# Density of maximum mobility in a gated AlGaN/GaN channel

## Question

The low-field mobility $\mu$ of a two-dimensional electron gas at one fixed temperature follows

$$\frac{1}{\mu(n)}=A\,n^{-a}+B\,n^{b},\qquad A,B,a,b>0, \tag{1}$$

where $n$ is the number of electrons per unit area. The first term is assigned to Coulomb scattering by charged centres. The second is assigned to the scattering that grows with density, such as that by interface roughness.

1. Find the density $n_*$ at which the mobility is largest, and prove that the maximum is unique.
2. Find the Coulomb share of the inverse mobility at $n_*$, and the largest mobility $\mu_*$.
3. Confirm both results without calculus, and find what a density-independent scattering term changes.
4. Describe the shape of the peak and its response to a change of $A$.
5. Relate the mobility peak to the field-effect mobility and to the maximum of the channel conductance.
6. Evaluate the results for a gated AlGaN/GaN transistor at 77 K with fitted exponents $a=$ 0.8 and $b=$ 1.2.

## Premises and conventions

- The mobility is positive and is defined by $v=\mu E$, with $v$ the drift speed and $E$ the magnitude of a small field along the channel.
- The two scattering contributions add as inverse mobilities, as equation (1) states.
- The constants $A$, $B$, $a$ and $b$ do not depend on $n$. They belong to one temperature, which enters through their values.
- Equation (1) holds at every density considered.
- The elementary charge $q$ is positive.

The units of $A$ and $B$ contain powers that depend on the exponents. A reference density $n_0$ removes this inconvenience:

$$A=\frac{n_0^{\,a}}{\mu_C},\qquad B=\frac{n_0^{-b}}{\mu_R},\qquad
\frac1\mu=\frac{1}{\mu_C}\left(\frac{n}{n_0}\right)^{-a}+\frac{1}{\mu_R}\left(\frac{n}{n_0}\right)^{b}. \tag{2}$$

Here $\mu_C$ and $\mu_R$ are the mobilities that the first and the second term would each give alone at $n=n_0$.

## Solution 1: position and uniqueness of the peak

Since $\mu>0$, the mobility is largest where $1/\mu$ is smallest. Differentiation of equation (1) gives

$$\frac{d}{dn}\frac1\mu=-aA\,n^{-a-1}+bB\,n^{b-1}
=n^{-a-1}\left(bB\,n^{a+b}-aA\right). \tag{3}$$

The prefactor $n^{-a-1}$ is positive. The bracket increases strictly with $n$, from $-aA<0$ in the limit $n\to0$ to arbitrarily large positive values. It therefore vanishes at one density:

$$\boxed{\,n_*=\left(\frac{aA}{bB}\right)^{1/(a+b)}
=n_0\left(\frac{a\,\mu_R}{b\,\mu_C}\right)^{1/(a+b)}\,} \tag{4}$$

The second form follows from equation (2), because $A/B=n_0^{\,a+b}\mu_R/\mu_C$.

Below $n_*$ the derivative of $1/\mu$ is negative, so the mobility rises with density. Above $n_*$ the derivative is positive, so the mobility falls. The stationary point is thus the unique global maximum of $\mu$.

If the accessible densities form an interval that does not contain $n_*$, the same signs place the largest accessible mobility at the end of the interval nearest to $n_*$.

## Solution 2: Coulomb share and peak mobility

Define the Coulomb share of the inverse mobility as

$$f(n)=\frac{A\,n^{-a}}{A\,n^{-a}+B\,n^{b}}. \tag{5}$$

The condition that the bracket in equation (3) vanishes can be written

$$aA\,n_*^{-a}=bB\,n_*^{\,b}. \tag{6}$$

At the peak the two terms are therefore equal after each is weighted by its own exponent. The terms themselves are equal there if and only if $a=b$. Inserting $B n_*^{\,b}=(a/b)A n_*^{-a}$ into equation (5) gives

$$\boxed{\,f(n_*)=\frac{1}{1+a/b}=\frac{b}{a+b}\,} \tag{7}$$

This share contains neither $A$ nor $B$. The exponent of the *other* term stands in the numerator: the steeper the growing term, the smaller its own share at the peak.

The peak mobility follows from $1/\mu_*=A n_*^{-a}/f(n_*)$:

$$\mu_*=\frac{b}{a+b}\,\frac{n_*^{\,a}}{A}
=\frac{b}{a+b}\,\mu_C\left(\frac{n_*}{n_0}\right)^{a}. \tag{8}$$

To eliminate $n_*$, insert equation (4) into the Coulomb term:

$$A\,n_*^{-a}=A\left(\frac{bB}{aA}\right)^{a/(a+b)}
=A^{b/(a+b)}B^{a/(a+b)}\left(\frac ba\right)^{a/(a+b)}.$$

Multiplication by $(a+b)/b$ and collection of the powers of $a$ and $b$ give

$$\frac1{\mu_*}=(a+b)\left(\frac Ab\right)^{b/(a+b)}\left(\frac Ba\right)^{a/(a+b)}. \tag{9}$$

## Solution 3: proof by an inequality, and a constant term

Let $w=b/(a+b)$, so that $1-w=a/(a+b)$. Write the inverse mobility as a weighted arithmetic mean:

$$\frac1\mu=w\,\frac{A n^{-a}}{w}+(1-w)\,\frac{B n^{b}}{1-w}.$$

For positive quantities, the weighted arithmetic mean is at least the weighted geometric mean. Hence

$$\frac1\mu\ge\left(\frac{A n^{-a}}{w}\right)^{w}\left(\frac{B n^{b}}{1-w}\right)^{1-w}
=\left(\frac Aw\right)^{w}\left(\frac B{1-w}\right)^{1-w}. \tag{10}$$

The density has dropped out because its total exponent is $-aw+b(1-w)=(-ab+ab)/(a+b)=0$. Inserting $w$ turns the right-hand side into that of equation (9).

Equality holds if and only if the two averaged quantities are equal, that is, if $A n^{-a}/w=B n^{b}/(1-w)$. Their common value is then $1/\mu$, so the Coulomb share is $w$. This confirms equations (4), (7) and (9).

Now let a density-independent contribution $C\ge0$ be added to the right-hand side of equation (1). Its derivative is zero, so equations (3), (4) and (6) remain unchanged. With $\mu_{*C}$ the new peak mobility, the Coulomb term is the fraction $w$ of $1/\mu_{*C}-C$, and its share of the whole inverse mobility becomes

$$f_C(n_*)=\frac{b}{a+b}\left(1-C\mu_{*C}\right). \tag{11}$$

The peak stays in place, while for $C>0$ the Coulomb share is smaller than in equation (7). The remaining parts use $C=0$.

## Solution 4: shape of the peak and response to $A$

Let $x=n/n_*$. By equation (7), the Coulomb term at $n_*$ is $b/[(a+b)\mu_*]$ and the growing term is $a/[(a+b)\mu_*]$. Scaling each with its power of $x$ gives

$$\frac{\mu_*}{\mu}=\frac{b\,x^{-a}+a\,x^{b}}{a+b},\qquad
f=\frac{b}{b+a\,x^{a+b}}. \tag{12}$$

Put $u=\ln x$ and $g(u)=\mu_*/\mu=(b\,e^{-au}+a\,e^{bu})/(a+b)$. Then

$$g(0)=1,\qquad g'(0)=\frac{-ab+ab}{a+b}=0,\qquad g''(0)=\frac{ba^2+ab^2}{a+b}=ab.$$

Since $\mu/\mu_*=1/g$, the expansion about the peak is

$$\frac{\mu}{\mu_*}=1-\frac{ab}{2}\left(\ln\frac{n}{n_*}\right)^2+O\!\left(\ln^3\frac{n}{n_*}\right). \tag{13}$$

The two flanks are compared at equal logarithmic distances $u>0$ from the peak:

$$g(u)-g(-u)=\frac{2\left[a\sinh(bu)-b\sinh(au)\right]}{a+b}. \tag{14}$$

The series of $\sinh(z)/z$ in powers of $z^2$ has positive coefficients, so this ratio increases for $z>0$. If $b>a$, it follows that $\sinh(bu)/(bu)>\sinh(au)/(au)$, and the difference in equation (14) is positive. The mobility is then lower on the high-density flank than at the mirror point on the low-density flank.

Let $A$ be multiplied by a factor $\lambda>0$, with $B$, $a$ and $b$ fixed. Equations (4) and (9) give

$$n_*\to\lambda^{1/(a+b)}\,n_*,\qquad \mu_*\to\lambda^{-b/(a+b)}\,\mu_*. \tag{15}$$

The magnitude of the exponent for the peak mobility equals the Coulomb share at the peak. Stronger Coulomb scattering moves the peak to a higher density and lowers it.

## Solution 5: field-effect mobility and conductance

From equation (1), the logarithmic slope of the mobility is

$$\frac{d\ln\mu}{d\ln n}=\frac{aA n^{-a}-bB n^{b}}{A n^{-a}+B n^{b}}
=af-b(1-f)=(a+b)f-b. \tag{16}$$

Setting the slope to zero returns equation (7).

Consider a uniform channel of width $W$ and length $L$ at small drain voltage, without series resistance. Its conductance is $G=(W/L)\,q\,n\,\mu$. The gate is taken to control the density linearly above the threshold voltage $V_T$:

$$q\,n=C_g\,(V_G-V_T),\qquad C_g=\frac{\varepsilon_b\varepsilon_0}{d}, \tag{17}$$

where $V_G$ is the gate voltage, $d$ the barrier thickness and $\varepsilon_b$ the relative permittivity of the barrier. Both $V_T$ and $C_g$ are constant. The field-effect mobility is defined by the slope of the conductance:

$$\mu_{FE}=\frac{L}{W C_g}\frac{dG}{dV_G}=\frac{d(n\mu)}{dn}
=\mu\left[1-b+(a+b)f\right]. \tag{18}$$

The last step uses $d(n\mu)/dn=\mu\,(1+d\ln\mu/d\ln n)$ and equation (16). Thus $\mu_{FE}>\mu$ below $n_*$, $\mu_{FE}=\mu$ at $n_*$, and $\mu_{FE}<\mu$ above $n_*$. The crossing of the two curves marks the density of maximum mobility.

The conductance is stationary where $\mu_{FE}=0$. By equation (12), $f$ falls strictly from 1 towards 0 as $n$ grows. Two cases follow.

- If $b\le1$, the bracket in equation (18) stays positive, and the conductance rises at every density.
- If $b>1$, the bracket changes from positive to negative once, at $f=(b-1)/(a+b)$. The conductance has its maximum there.

In the second case, equation (12) gives $a\,x^{a+b}/b=(1-f)/f=(a+1)/(b-1)$. The density of maximum conductance is therefore

$$n_G=n_*\left[\frac{b(a+1)}{a(b-1)}\right]^{1/(a+b)}. \tag{19}$$

Since $b(a+1)-a(b-1)=a+b>0$, the bracket exceeds 1 and $n_G>n_*$.

## Solution 6: numerical illustration at 77 K

The exponents are the fitted values $a=$ 0.8 and $b=$ 1.2. The other parameters are assumed and define a model transistor:

- reference density $n_0=$ 5 × 10¹² cm⁻²
- Coulomb mobility at $n_0$: $\mu_C=$ 20000 cm²/(V s)
- mobility of the growing term at $n_0$: $\mu_R=$ 40000 cm²/(V s)
- barrier permittivity $\varepsilon_b=$ 9 and thickness $d=$ 20 nm

**Peak density.** The ratio in equation (4) is $a\mu_R/(b\mu_C)=$ 1.33, and the outer exponent is $1/(a+b)=$ 0.500. Hence $n_*=$ 5.77 × 10¹² cm⁻².

**Shares.** The Coulomb term supplies the fraction 0.600 of the inverse mobility at the peak, and the growing term supplies 0.400.

**Peak mobility.** Equation (8) gives $\mu_*=$ 1.35 × 10⁴ cm²/(V s).

**Gate voltage.** Equation (17) places the peak at $V_G-V_T=qn_*d/(\varepsilon_b\varepsilon_0)=$ 2.32 V.

Equations (12) and (18) give the values on both flanks:

| $n/n_*$ | $n$ in cm⁻² | $\mu$ in cm²/(V s) | Coulomb share $f$ | $\mu_{FE}/\mu$ |
|---|---|---|---|---|
| 1/2 | 2.89 × 10¹² | 1.10 × 10⁴ | 0.857 | 1.51 |
| 1 | 5.77 × 10¹² | 1.35 × 10⁴ | 0.600 | 1 |
| 2 | 1.15 × 10¹³ | 1.07 × 10⁴ | 0.273 | 0.345 |

The mobility at twice the peak density is lower than at half of it, as equation (14) requires for $b>a$.

**Stronger Coulomb scattering.** If $A$ is doubled, equation (15) multiplies the peak density by 1.41 and the peak mobility by 0.660.

**Conductance.** Here $b>1$, so equation (19) applies and gives $n_G=$ 2.12 × 10¹³ cm⁻², which is 3.67 times $n_*$. The conductance at $n_G$ is 1.73 times its value at $n_*$. In this model transistor, the channel continues to gain conductance between $n_*$ and $n_G$ although its mobility is already falling.

The mobility $\mu$ is compared with the field-effect mobility $\mu_{FE}$ in the figure, as functions of density for $a=$ 0.8, $b=$ 1.2, $n_0=$ 5 × 10¹² cm⁻², $\mu_C=$ 20000 cm²/(V s) and $\mu_R=$ 40000 cm²/(V s). The curve of $\mu_{FE}$ lies above that of $\mu$ at low density and crosses it at the peak of $\mu$, at $n_*$. It reaches zero only at $n_G$, where the conductance is largest.

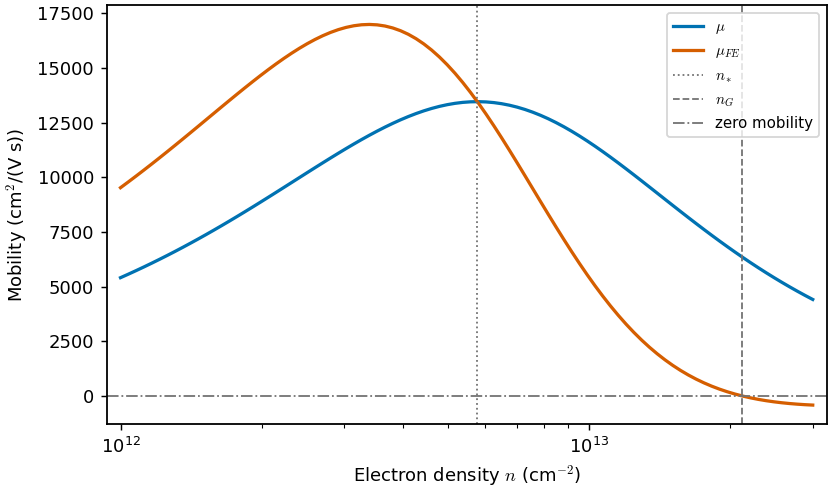

